# Corner-double-line tensors as fixed points of TRG

## The renormalisation step

Consider a periodic square lattice of $N=L^2$ sites, with $L$ a power of two and the same real four-leg tensor $T$ on every site. The legs are numbered counterclockwise as 1 (east), 2 (north), 3 (west) and 4 (south), and these labels are read modulo 4. The partition function $Z_N(T)$ is the product of all tensors, summed over the index on every bond. An orthogonal change of basis on the bonds leaves $Z_N$ unchanged, and tensors related in this way count as equivalent.

Call a site even or odd according to the sum of its coordinates. Call a plaquette black if its south-west vertex is even, and white otherwise. One step of the Levin–Nave tensor renormalisation group (TRG) has two parts.

1. **Split.** Read $T$ as a matrix from legs $(1,2)$ to legs $(3,4)$ on even sites, and from $(2,3)$ to $(4,1)$ on odd sites. Write its singular value decomposition as $(U\Sigma^{1/2})(\Sigma^{1/2}V^{\mathsf T})$, keeping the largest nonzero singular values, at most $\chi$ of them. The factors are three-leg tensors joined by a new diagonal bond. The factor that carries legs $k$ and $k+1$ is called $S_k$. If no nonzero singular value is discarded, the freedom in choosing singular vectors amounts to an orthogonal change of basis on the new bond.

2. **Contract.** Each black plaquette now has $S_1,S_2,S_3,S_4$ at its south-west, south-east, north-east and north-west vertices. Summing over its four bonds gives a tensor $T'$, in which the free leg of $S_k$ receives the number $k+2$.

Every old bond borders one black plaquette. The tensors $T'$ therefore form a square lattice of $N/2$ sites, rotated by $\pi/4$, with a spacing larger by $\sqrt2$. If no nonzero singular value is discarded, $Z_N(T)=Z_{N/2}(T')$.

Multiplying $T$ by $s>0$ multiplies each $S_k$ by $s^{1/2}$ and hence $T'$ by $s^2$. A fixed point is a tensor for which $T'$ is equivalent to $T$.

## The corner-double-line tensor

Let leg $k$ consist of two lines with indices $a_k,b_k\in\{1,\dots,d\}$, where $d\ge2$ and $a_k$ is met first in going counterclockwise round the site. The two ends of a bond see its lines in opposite order, so the $a$ index at one end is identified with the $b$ index at the other. A corner-double-line (CDL) tensor joins neighbouring legs by four corner matrices:

$$
T_{(a_1b_1)(a_2b_2)(a_3b_3)(a_4b_4)}=(C_1)_{a_2b_1}(C_2)_{a_3b_2}(C_3)_{a_4b_3}(C_4)_{a_1b_4}. \tag{1}
$$

Denote it by $T[C_k]$. The premises for what follows are that the $C_k$ are real and invertible, that $\chi\ge d^2$, and that

$$
\tau=\operatorname{tr}M>0,\qquad M=C_1C_2C_3C_4 .
$$

Follow a line counterclockwise round a plaquette. At the south-west vertex it passes through $C_1$ and leaves as $b_1$. It reaches the south-east vertex as $a_3$, the row index of $C_2$. It then passes through $C_3$ and $C_4$ at the other two vertices and closes. The network thus consists of one independent loop per plaquette, and

$$
Z_N=\tau^N. \tag{2}
$$

A local observable is represented by replacing the tensor at one site, which affects the four loops that touch that site. Two sites with no common plaquette affect disjoint sets of loops. Their joint expectation value factorises, and their connected correlation vanishes.

## The split factorises

On an even site, $C_1$ has both indices in the row group $(1,2)$ and $C_3$ has both in the column group $(3,4)$. The matrices $C_2$ and $C_4$ each have one index in either group and are cut by the split. Decompose each corner as

$$
C_k=U_k\Sigma_kV_k^{\mathsf T}=P_kQ_k,\qquad P_k=U_k\Sigma_k^{1/2},\quad Q_k=\Sigma_k^{1/2}V_k^{\mathsf T},
$$

with singular values $\sigma_{k,\mu}$, and define $\|C\|^2=\operatorname{tr}C^{\mathsf T}C$. Inserting the decompositions of $C_2$ and $C_4$ in (1) gives

$$
T=\sum_{\mu,\nu}
\left[\frac{(C_1)_{a_2b_1}}{\|C_1\|}(V_2)_{b_2\mu}(U_4)_{a_1\nu}\right]
\Lambda_{\mu\nu}
\left[\frac{(C_3)_{a_4b_3}}{\|C_3\|}(U_2)_{a_3\mu}(V_4)_{b_4\nu}\right],
$$

$$
\Lambda_{\mu\nu}=\|C_1\|\,\|C_3\|\,\sigma_{2,\mu}\,\sigma_{4,\nu}. \tag{3}
$$

Each bracket is a product of a unit vector and columns of two orthogonal matrices, on separate indices. The brackets are therefore orthonormal in the label $(\mu,\nu)$, and this sum is a singular value decomposition of $T$. The $d^4\times d^4$ matrix has rank $d^2$, so nothing is discarded when $\chi\ge d^2$.

On odd sites the same argument holds with all labels raised by one. Giving $\Lambda_{\mu\nu}^{1/2}$ to each side yields, for all four factors,

$$
S_k=\rho_k\,(C_k)_{a_{k+1}b_k}\,(Q_{k+1})_{\mu_k b_{k+1}}\,(P_{k-1})_{a_k\nu_k},
\qquad \rho_k=\sqrt{\frac{\|C_{k+2}\|}{\|C_k\|}} . \tag{4}
$$

The new leg $(\mu_k,\nu_k)$ is again a double line. Since each $P$ must rejoin its own $Q$, the index $\mu_k$ is identified with $\nu_{k+2}$ across the new bond, and $\nu_k$ with $\mu_{k+2}$. This is the joining rule of the old bonds.

## Contraction returns the same form

Round a black plaquette, leg $k$ of $S_k$ is joined to leg $k+2$ of $S_{k+1}$. The inner and outer lines of these bonds can be summed separately.

The inner line identifies the column index of $C_k$ with the row index of $C_{k+1}$. The four inner sums close into the trace $\tau$.

The outer line identifies $a_k$ of $S_k$ with $b_{k+2}$ of $S_{k+1}$, and gives

$$
\sum_x (Q_{k+2})_{\mu_{k+1}x}(P_{k-1})_{x\nu_k}=(Q_{k+2}P_{k+3})_{\mu_{k+1}\nu_k}.
$$

This is a corner matrix between the new legs $k+2$ and $k+3$, with its indices placed as in (1). The prefactors cancel, because $\rho_1\rho_3=\rho_2\rho_4=1$. Hence

$$
\boxed{\,T'=\tau\;T[C'_k],\qquad C'_k=Q_kP_{k+1}\,} \tag{5}
$$

The new loop matrix is

$$
M'=Q_1(P_2Q_2)(P_3Q_3)(P_4Q_4)P_1=Q_1C_2C_3C_4P_1=P_1^{-1}MP_1. \tag{6}
$$

The black loops have become numbers, while the white loops survive with every eigenvalue of $M$ unchanged. After $n$ steps a surviving loop runs round a plaquette whose side is $2^{n/2}$ original spacings, although it describes correlations within one plaquette of the original lattice. The step does not remove these short-range correlations.

## A continuum of fixed points

Take all four corners equal to $C=\operatorname{diag}(c_1,\dots,c_d)$, with real entries and $|c_1|\ge\dots\ge|c_d|>0$. Then one may choose $P=|C|^{1/2}$ and $Q=\operatorname{sgn}(C)\,|C|^{1/2}$, so that $C'=QP=C$. Equation (5) becomes

$$
T'=\tau T,\qquad \tau=\sum_i c_i^4 .
$$

Step $n$ extracts $N/2^n$ factors of $\tau$. For $N\to\infty$ these add up to $N^{-1}\ln Z_N=\sum_{n\ge1}2^{-n}\ln\tau=\ln\tau$, in agreement with (2).

The normalised tensor $T_*=T/\tau$ is a fixed point, since the scaling rule gives

$$
T_*'=\frac{\tau T}{\tau^2}=T_* . \tag{7}
$$

It depends on the $d-1$ ratios $c_i/c_1$, which can be varied continuously. By (3), its smallest nonzero singular value divided by its largest is $(c_d/c_1)^2$. Orthogonal changes of bond basis preserve singular values, so different values of this ratio belong to inequivalent fixed points.

Now let $A$ be any tensor of bond dimension $D$ that the step reproduces without discarding a nonzero singular value. The singular value decomposition of a tensor product is the product of the decompositions, and the contraction acts on each factor separately. Thus $A\otimes T_*$ is a fixed point whenever $\chi\ge Dd^2$. Because $Z_N(T_*)=1$, it has the same partition function as $A$ and the same correlations for observables of $A$.

One such $A$ is the scalar 1, which represents a disordered phase. Another is the tensor that equals 1 when all four indices agree and 0 otherwise, which represents $D$ ordered states. Its factors $S_k$ force their three indices to agree, so their contraction reproduces it. Every gapped phase represented by a fixed point $A$ of this kind therefore has a continuum of TRG fixed points, provided $\chi\ge4D$.

## Removal by a disentangler

Tensor network renormalisation (TNR) inserts the identity $u^{\mathsf T}u$ on a pair of bonds before truncating them. The orthogonal matrix $u$ is called a disentangler.

Cut a white loop at its two vertical bonds, with index $a$ on the left line and $b$ on the right. Its lower and upper halves are

$$
\psi_{ab}=(C_1C_2)_{ab},\qquad \phi_{ab}=(C_3C_4)_{ba}.
$$

Read as vectors with $d^2$ components, they satisfy $\phi^{\mathsf T}\psi=\tau$. Invertible transformations $g$ and $h$ of the separate lines turn the matrix $\psi$ into $g\psi h^{\mathsf T}$, which still has rank $d$. To lower the rank, act on both lines together with the reflection

$$
u=1-\frac{2ww^{\mathsf T}}{w^{\mathsf T}w},\qquad w=\psi-\|\psi\|e,\qquad e_{ab}=\delta_{a1}\delta_{b1}.
$$

Here $w\ne0$, because $\psi$ has rank $d\ge2$ and $e$ has rank one. From $w^{\mathsf T}w=2\|\psi\|^2-2\|\psi\|\psi_{11}=2w^{\mathsf T}\psi$ it follows that $u\psi=\psi-w=\|\psi\|e$. Therefore

$$
\tau=(u\phi)^{\mathsf T}(u\psi)=\|\psi\|\,(u\phi)_{11}. \tag{8}
$$

Both lines can now be restricted to the index value 1 without changing $Z_N$, and the white loop reduces to the number $\tau$. Different plaquettes use different lines, so this can be done on all white plaquettes at once.

Once the black loops are traced as before, the new tensor has bond dimension one and value $\tau^2$. For $T_*$ the loop trace is 1, so the whole family (7) is mapped to the scalar 1. Likewise $A\otimes T_*$ is mapped to $A$.

## Illustration: hard squares at low activity

In the hard-square gas each site has an occupation $n=0$ or $1$, each particle carries the activity $z$, and nearest neighbours cannot both be occupied. As a model, assume that every third row and every third column is kept empty. The remaining sites form independent $2\times2$ blocks, each a ring of four sites.

Assign one block to each plaquette of the tensor network, with the four occupations on the four lines of its loop. The network is then of the form (1), with $d=2$ and all corners equal to

$$
K_{nn'}=(1-nn')\,z^{(n+n')/2},\qquad K=\begin{pmatrix}1&\sqrt z\\ \sqrt z&0\end{pmatrix}.
$$

The loop trace $\tau=\operatorname{tr}K^4=1+4z+2z^2$ counts the empty block, four single particles and two diagonal pairs. The mean occupation of a block site is $\langle n\rangle=(z+z^2)/\tau$. The connected correlation is $-\langle n\rangle^2$ between neighbours and zero between different blocks.

An orthogonal change of basis on every line diagonalises $K$, with eigenvalues

$$
c_{1,2}=\tfrac12\left(1\pm\sqrt{1+4z}\right).
$$

So $T/\tau$ is a fixed point of the form (7). Since $\|K\|^2=1+2z$ and $|c_1c_2|=z$, equation (3) gives its nonzero singular values as

$$
\frac{1+2z}{\tau}\,\left(c_1^2,\;z,\;z,\;c_2^2\right).
$$

The ratio $r=|c_2/c_1|=(\sqrt{1+4z}-1)/(\sqrt{1+4z}+1)$ increases strictly with $z$, so each activity has its own fixed point.

At the activity $z$ = 0.1 the model has the following values.

| Quantity | Value |
|---|---|
| Loop trace $\tau$ | 1.42 |
| $\ln Z_N/N$, per block | 0.351 |
| Mean occupation $\langle n\rangle$ | 0.0775 |
| Connected correlation of neighbours | −0.00600 |
| Corner eigenvalue $c_1$ | 1.092 |
| Corner eigenvalue $c_2$ | −0.0916 |
| Ratio $r$ | 0.0839 |

For $\chi\ge4$ every TRG step on the normalised tensor returns the same four singular values: 1.007, 0.0845 (twice) and 0.00709.

The half-loop $\psi=K^2$ has the singular values $c_1^2$ = 1.19161 and $c_2^2$ = 0.00839. The disentangler replaces them by the single value $\|\psi\|=\sqrt\tau$ = 1.19164. Since $\phi=\psi$ here, equation (8) returns the weight $\tau$ = 1.42 per block, and the bond dimension falls from four to one.

Whereas the disentangler reduces the normalised tensor $T/\tau$ to the scalar 1 at every activity, TRG keeps four nonzero singular values, plotted here against $z$ with the tabulated case $z$ = 0.1 marked. The largest stays close to 1, while the others, smaller by the factors $r$ (twice) and $r^2$, rise towards it as $z$ increases. Each activity thus has its own spectrum, and the curves trace out a continuum of inequivalent TRG fixed points.

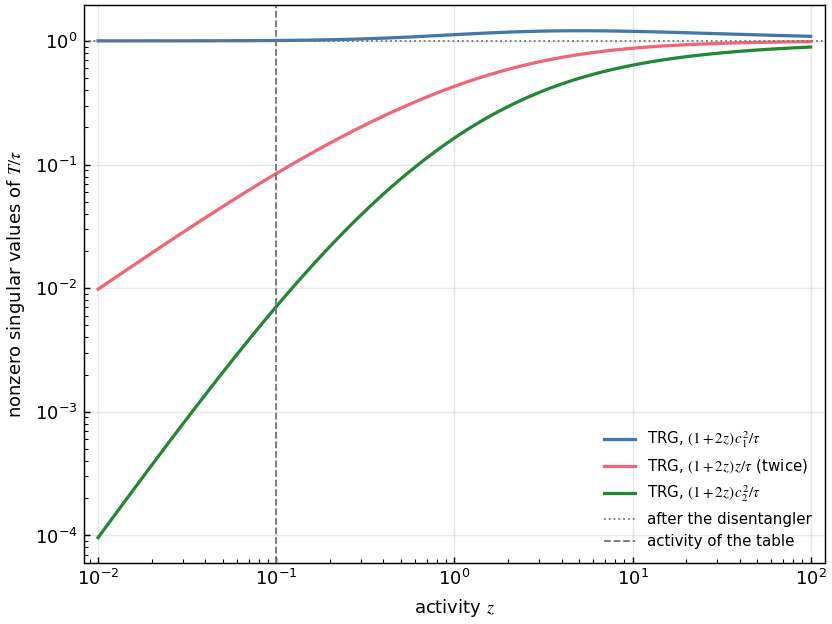

